# Optimal thermal coupling in a double-layer counterflow cooler

**Conventions.** Two cavities of equal length lie one above the other. The scaled position $x$ runs from 0 to 1 along them. Stream 1 flows towards $+x$ and enters at $x=0$; stream 2 flows towards $-x$ and enters at $x=1$. Both enter at $T_{\rm in}$ and have the capacity rate $C$ (mass flow times specific heat, in W/K). A total heat $W$ enters stream 1, spread uniformly over $x$. The total interlayer conductance between the two bulk streams is $K$, also spread uniformly.

**Premises.** Steady state, single-phase flow, constant properties, no heat conducted along $x$, no loss to the outside. $T_1$ and $T_2$ are bulk (flow-averaged) temperatures. Scaled quantities:

$$\theta_i=\frac{C\,(T_i-T_{\rm in})}{W},\qquad N=\frac{K}{C}.$$

A prime on $\theta_i$ means $d/dx$. The design question is which $N$ gives the least peak bulk temperature at fixed $W$ and $C$.

## Problem 1. Balances

Derive the equations for $\theta_1$ and $\theta_2$, and show that their difference has constant slope.

**Solution.** A slice $dx$ of stream 1 receives $W\,dx$ from the heater and gives $K(T_1-T_2)\,dx$ to stream 2:

$$C\frac{dT_1}{dx}=W-K(T_1-T_2).$$

Stream 2 moves towards $-x$, so its gain along its own path is $-C\,dT_2/dx$:

$$-C\frac{dT_2}{dx}=K(T_1-T_2).$$

Multiply the first by $1/W$ and the second by $-1/W$:

$$\theta_1'=1-N(\theta_1-\theta_2),\qquad \theta_2'=-N(\theta_1-\theta_2).$$

Subtract. The exchange terms cancel:

$$(\theta_1-\theta_2)'=1.$$

The inlet conditions are $\theta_1(0)=0$ and $\theta_2(1)=0$.

## Problem 2. Temperature profiles

Solve for both profiles and check the overall heat balance.

**Solution.** Write the difference as

$$\theta_1-\theta_2=x-d,$$

with $d$ a constant to be found. At $x=0$ this gives $\theta_2(0)=d$. Integrate $\theta_2'=-N(x-d)$ from there:

$$\theta_2=d\,(1+Nx)-\frac{N x^2}{2}.$$

The condition $\theta_2(1)=0$ requires $d(1+N)=N/2$, hence

$$d=\frac{N}{2(N+1)}.$$

Add $x-d$ to obtain stream 1:

$$\theta_1=a x-\frac{N x^2}{2},\qquad a=1+Nd=\frac{N^2+2N+2}{2(N+1)}.$$

The outlet values are

$$\theta_1(1)=\frac{N+2}{2(N+1)},\qquad \theta_2(0)=\frac{N}{2(N+1)}.$$

Their sum is 1: the two streams together carry off $W$.

## Problem 3. The loop of heat

Find where heat crosses from stream 1 to stream 2 and where it returns. Compute both amounts.

**Solution.** The crossing heat per unit $x$, in units of $W$, is $N(\theta_1-\theta_2)=N(x-d)$. It changes sign at $x=d$, and $d<1/2$ for every finite $N$.

For $x>d$ stream 1 is the hotter one and gives up

$$F_{\rm out}=\int_d^1N(x-d)\,dx=\frac{N(1-d)^2}{2}.$$

For $x<d$ stream 2 is the hotter one and returns

$$F_{\rm back}=\int_0^dN(d-x)\,dx=\frac{Nd^2}{2}=\frac{N^3}{8(N+1)^2}.$$

The net transfer is $F_{\rm out}-F_{\rm back}=N(1-2d)/2=d$, which agrees with the outlet value of stream 2.

The net transfer stays below one half of $W$. The returned heat grows without bound as $N\to\infty$, since it approaches $N/8$ in ratio. Coupling therefore does two things: it shares the load, and it preheats stream 1 near its inlet. The optimum balances these.

## Problem 4. Place and height of the peak

Find the largest bulk temperature in the cooler as a function of $N$.

**Solution.** First exclude stream 2. Its slope $-N(x-d)$ vanishes at $x=d$, where it has its maximum. There $\theta_1=\theta_2$. Also $\theta_1'(d)=1>0$, so stream 1 becomes hotter further downstream. The peak of the cooler lies in stream 1.

For stream 1, $\theta_1'=a-Nx$ falls with $x$ and vanishes at

$$x_*=\frac{a}{N}=\frac{N^2+2N+2}{2N(N+1)}.$$

This point lies inside the cooler if $N^2+2N+2<2N^2+2N$, that is, if $N>\sqrt2$. Two cases follow.

- $N\le\sqrt2$: $\theta_1$ rises up to the outlet, and the peak is $\theta_1(1)$.
- $N>\sqrt2$: the peak is interior, with height $a^2/(2N)$.

Call the peak $\Theta(N)$:

$$\Theta=\begin{cases}\dfrac{N+2}{2(N+1)}, & N\le\sqrt2,\\[2ex]\dfrac{(N^2+2N+2)^2}{8N(N+1)^2}, & N>\sqrt2.\end{cases}$$

Both forms give $1/\sqrt2$ at $N=\sqrt2$, so $\Theta$ is continuous.

## Problem 5. The optimum coupling

Minimise $\Theta$ over all $N\ge0$ and prove that the minimum is global.

**Solution.** On the first branch

$$\Theta'(N)=-\frac{1}{2(N+1)^2}<0,$$

so the minimum lies beyond $\sqrt2$. On the second branch take the logarithmic derivative:

$$\frac{\Theta'(N)}{\Theta}=\frac{4(N+1)}{N^2+2N+2}-\frac1N-\frac{2}{N+1}.$$

Over the common denominator $N(N+1)(N^2+2N+2)$ the numerator is

$$4N(N+1)^2-(3N+1)(N^2+2N+2)=N^3+N^2-4N-2.$$

Call this cubic $p(N)$. Then

$$\Theta'(N)=\frac{(N^2+2N+2)\,p(N)}{8N^2(N+1)^3}.$$

The sign of $\Theta'$ is the sign of $p$. At the branch point $p(\sqrt2)=-2\sqrt2<0$. For $N\ge\sqrt2$ the slope $p'=3N^2+2N-4$ is positive, and $p\to\infty$. So $p$ has one zero beyond $\sqrt2$; $\Theta$ falls before it and rises after it. The global minimum satisfies

$$\boxed{N^3+N^2-4N-2=0,\qquad N>\sqrt2.}$$

The root is $N_{\rm opt}=$ 1.814. The peak then sits at $x_*=$ 0.874, and its height is $\Theta_{\rm opt}=$ 0.692. In dimensional form, the least peak rise is 0.692 $W/C$.

The peak $\Theta$ and the outlet value $\theta_1(1)$, shown as functions of $N$ at fixed $W$ and $C$, coincide up to $N=\sqrt2$ and separate beyond it. The outlet value keeps falling, while the peak passes through its minimum at $N_{\rm opt}$ and eventually climbs above the uncoupled value of 1.

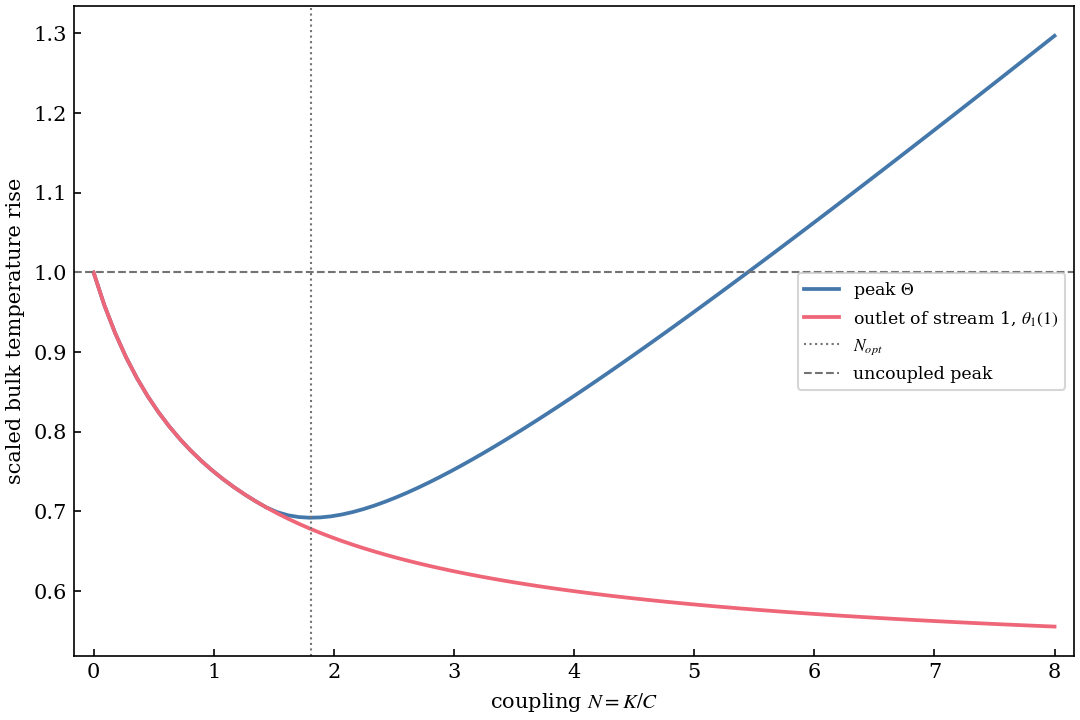

## Problem 6. Too much coupling

Above which $N$ is the coupled cooler hotter at its peak than two uncoupled cavities?

**Solution.** At $N=0$, stream 1 carries all the heat and $\Theta=1$. From Problem 5, $\Theta$ falls from 1 to its minimum and then rises without bound, so it passes 1 once more. On the second branch, $\Theta=1$ means

$$(N^2+2N+2)^2=8N(N+1)^2,$$

or

$$N^4-4N^3-8N^2+4=0.$$

The root beyond $N_{\rm opt}$ is $N=$ 5.44. Above it, coupling raises the peak. The formulas of Problems 3 and 4 give:

| $N$ | peak position | peak $\Theta$ | returned heat $F_{\rm back}$ |
|---|---|---|---|
| 1 | 1 | 0.750 | 0.0312 |
| $N_{\rm opt}$ | 0.874 | 0.692 | 0.0942 |
| 4 | 0.650 | 0.845 | 0.320 |
| 8 | 0.569 | 1.30 | 0.790 |

## Problem 7. What is held fixed

Suppose $K$ is fixed and the common flow rate is varied instead. Does the peak rise have a minimum at $N_{\rm opt}$?

**Solution.** No. With $C=K/N$ the peak rise is

$$\frac{W}{C}\,\Theta=\frac{W}{K}\,N\Theta(N).$$

For $N\le\sqrt2$,

$$\frac{d(N\Theta)}{dN}=\frac{N^2+2N+2}{2(N+1)^2}>0.$$

For $N>\sqrt2$, $N\Theta=a^2/2$, and

$$\frac{d(N\Theta)}{dN}=a\,\frac{da}{dN}=a\,\frac{N(N+2)}{2(N+1)^2}>0.$$

So $N\Theta$ increases throughout. More flow means smaller $N$ and a lower peak at fixed $K$. The cubic is a rule for choosing the interlayer at given flow, and gives no reason to throttle the flow.

## Problem 8. Die stack with opposed dielectric flows

A model stack has, from bottom to top: a powered die, cavity 1, an unpowered silicon die with a bond layer on it, cavity 2, and an insulated lid. Dielectric liquid flows in opposite directions through the cavities. The two cavities exchange heat through the unpowered die and its bond layer alone.

Given: square footprint of side 20 mm; heat $W=$ 30 W, uniform over the footprint; flow 0.5 cm³/s in each cavity; inlet temperature 300 K; unpowered die thickness $t_{\rm s}=$ 0.1 mm.

Assumed model parameters: liquid density 1600 kg/m³ and specific heat 1100 J/(kg K); heat transfer coefficient $h=$ 10000 W/(m² K) at each wetted face, referred to the footprint; conductivities $k_{\rm s}=$ 120 W/(m K) for the unpowered die and $k_{\rm b}=$ 1 W/(m K) for the bond layer.

Choose the bond layer thickness $t_{\rm b}$ for the least peak bulk temperature. Find the peak, the outlet temperatures and the hottest point on the wetted face of the powered die.

**Solution.**

*Capacity rate.* Density times volume flow times specific heat gives $C=$ 0.880 W/K. The scale of the temperature rise is $W/C=$ 34.1 K, which is also the peak rise without coupling.

*Interlayer.* Heat passes from bulk to bulk through two liquid films, the silicon and the bond layer in series. With footprint area $A$,

$$\frac{A}{K}=\frac{2}{h}+\frac{t_{\rm s}}{k_{\rm s}}+\frac{t_{\rm b}}{k_{\rm b}}.$$

The target is $K=N_{\rm opt}C=$ 1.60 W/K. Solve for the thickness:

$$t_{\rm b}=k_{\rm b}\left(\frac{A}{N_{\rm opt}C}-\frac{2}{h}-\frac{t_{\rm s}}{k_{\rm s}}\right).$$

The result is $t_{\rm b}=$ 0.0498 mm. It is positive, so the target can be reached by adding resistance.

*Peak.* The peak bulk rise is $\Theta_{\rm opt}W/C=$ 23.6 K, so the hottest liquid is at 323.6 K. It lies 17.5 mm from the inlet of cavity 1, upstream of the outlet.

*Outlets.* From Problem 2, the rises at the outlets are 23.1 K for stream 1 and 11.0 K for stream 2. Their sum is $W/C$.

*Die face.* The uniform flux $W/A$ crosses one film into stream 1. The wetted face of the powered die is hotter than the adjacent bulk by

$$\frac{W}{hA},$$

which is 7.50 K at every $x$. This offset does not depend on $N$. Hence the same coupling minimises the peak of this face, and the peak stays at the same $x$. The face reaches 331.1 K.

*Effect of the bond layer.* With $t_{\rm b}=0$ the coupling would be $N=$ 2.26, above the optimum, and the peak bulk rise would be 24.0 K. The chosen layer lowers the peak by 0.40 K. Coupling the cavities at the optimum lowers it by 10.5 K relative to uncoupled cavities. These values belong to the model stack with its assumed parameters.